Dear colleague,

A cavity with a blurred wall has a definite volume, area and curvature, and one sphere gives all three in closed form.

**General statement.** Let the cavity function $0\le\theta(\mathbf r)\le1$ be continuous and piecewise smooth, fall rapidly to zero outside the solute, and have a nonzero gradient except at isolated points. Define the quantum volume and surface as

$$V=\int\theta\,d^3r,\qquad S=\int|\nabla\theta|\,d^3r .$$

The isosurfaces $\theta=t$ and $\theta=t+dt$ lie $dt/|\nabla\theta|$ apart. This gives the co-area formula $S=\int_0^1A(t)\,dt$, so $S$ is the average of their areas $A(t)$.

With the outward normal $\mathbf n=-\nabla\theta/|\nabla\theta|$, a variation whose boundary terms vanish gives

$$\delta S=-\int\mathbf n\cdot\nabla\delta\theta\,d^3r=\int\kappa\,\delta\theta\,d^3r,\qquad\kappa=\nabla\cdot\mathbf n .$$

Here $\kappa$ is the sum of the isosurface's principal curvatures. For $G=\gamma S+pV$ at fixed tension $\gamma$ and pressure $p$,

$$\frac{\delta G}{\delta\theta}=p+\gamma\kappa .$$

**The sphere.** Take

$$\theta=\tfrac12\operatorname{erfc}\frac{r-R}{w},\qquad g=-\frac{d\theta}{dr}=\frac{e^{-(r-R)^2/w^2}}{\sqrt\pi\,w},$$

and write $M_k=\int_0^\infty r^kg\,dr$. Then $S=4\pi M_2$ and, by parts, $V=4\pi M_3/3$. The zeroth moment is the central value $\theta_0=\tfrac12[1+\operatorname{erf}(R/w)]$. Since $(r-R)g=-\tfrac12w^2g'$, partial integration gives

$$M_1=R\theta_0+b,\qquad b=\frac{w\,e^{-R^2/w^2}}{2\sqrt\pi},$$

and $M_{k+1}=RM_k+\tfrac12kw^2M_{k-1}$ for $k\ge1$. Hence

$$S=4\pi\left[\left(R^2+\tfrac12w^2\right)\theta_0+Rb\right],$$

$$V=\tfrac{4\pi}{3}\left[\left(R^3+\tfrac32Rw^2\right)\theta_0+(R^2+w^2)\,b\right].$$

**Comparison.** Each level $0<t<\theta_0$ is a sphere of area $4\pi r^2$, and higher levels are empty. Substituting $t=\theta(r)$ turns $\int_0^1A\,dt$ into $4\pi M_2$, as the co-area formula requires.

The curvature is $\kappa=2/r$, and the boundary term around the origin vanishes as $r^2$. With $\partial\theta/\partial R=g$ and $\partial\theta/\partial w=(r-R)g/w$, the general statement predicts

$$\frac{\partial S}{\partial R}=8\pi M_1,\qquad\frac{\partial S}{\partial w}=4\pi w\theta_0,\qquad\frac{\partial V}{\partial R}=S .$$

You recover all three by differentiating the closed forms.

**Numbers.** For a model of methane I assume $R=2.1$ Å, $w=0.5$ Å, $\gamma=70$ mN/m and $p=100$ MPa. The central value falls short of 1 by 1.4 × 10⁻⁹.

| Model quantity | Sharp wall, $w\to0$ | Smooth wall |
|---|---|---|
| $V$ (ų) | 38.8 | 42.1 |
| $S$ (Ų) | 55.4 | 57.0 |
| $pV$ (meV) | 24.2 | 26.3 |
| $\gamma S$ (meV) | 242 | 249 |

Blurring adds 8.5% to the volume and 2.8% to the area.

**The potential on the electrons.** If $\theta=\Theta(\rho)$ is a fixed function of the electron number density, the chain rule gives the potential energy

$$v=\frac{\delta G}{\delta\rho}=\Theta'(\rho)\,(p+\gamma\kappa).$$

Assume ten electrons with $\rho=10\,e^{-r/a}/(8\pi a^3)$ and $a=0.3$ Å. The choice

$$\Theta(\rho)=\tfrac12\operatorname{erfc}\!\left(\frac aw\ln\frac{\rho_c}{\rho}\right),$$

with the threshold $\rho_c$ fixed at $\rho(R)=0.0134$ Å$^{-3}$, reproduces our sphere. Because $d\rho/dr=-\rho/a$, we have $\Theta'=ag/\rho$, so

$$v(r)=\frac{a\,g(r)}{\rho(r)}\left(p+\frac{2\gamma}{r}\right).$$

At $r=R$ the curvature adds $2\gamma/R=667$ MPa to the applied pressure, and the model gives $v=121$ meV. For positive $p$ and $\gamma$ every factor is positive, so adding electron density anywhere in this wall raises $G$.

Where in the wall does an added electron cost the most? The plot shows $v(r)$ and its curvature and pressure terms for $R=2.1$ Å, $w=0.5$ Å, $a=0.3$ Å, $\gamma=70$ mN/m and $p=100$ MPa. The curvature term dominates throughout, and because $g$ is divided by the falling density, $v$ peaks outside $R$, near $r=2.5$ Å.

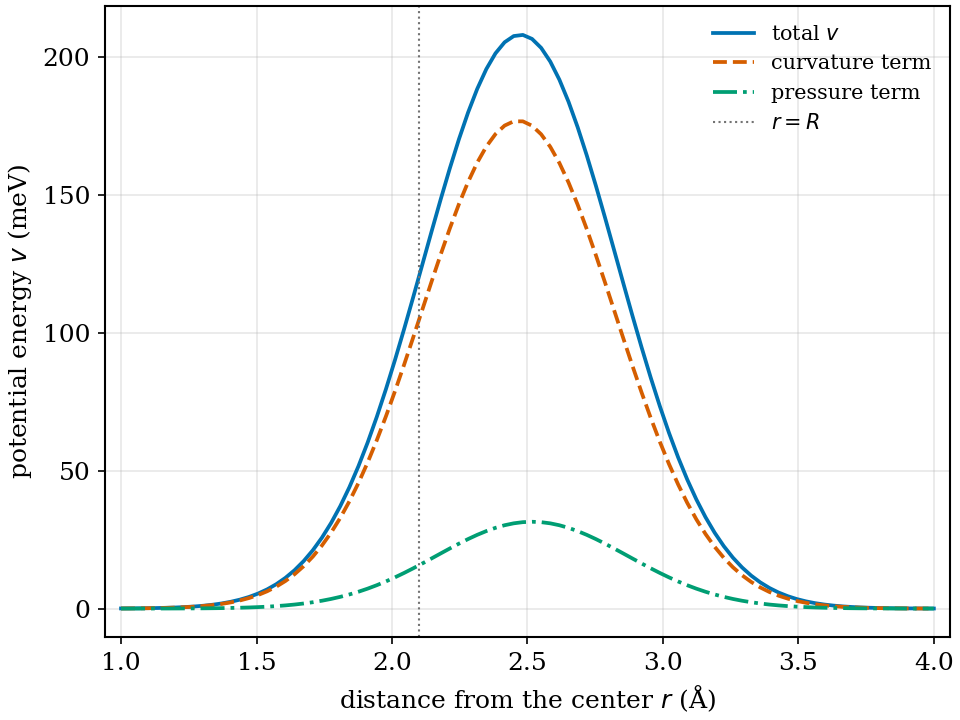

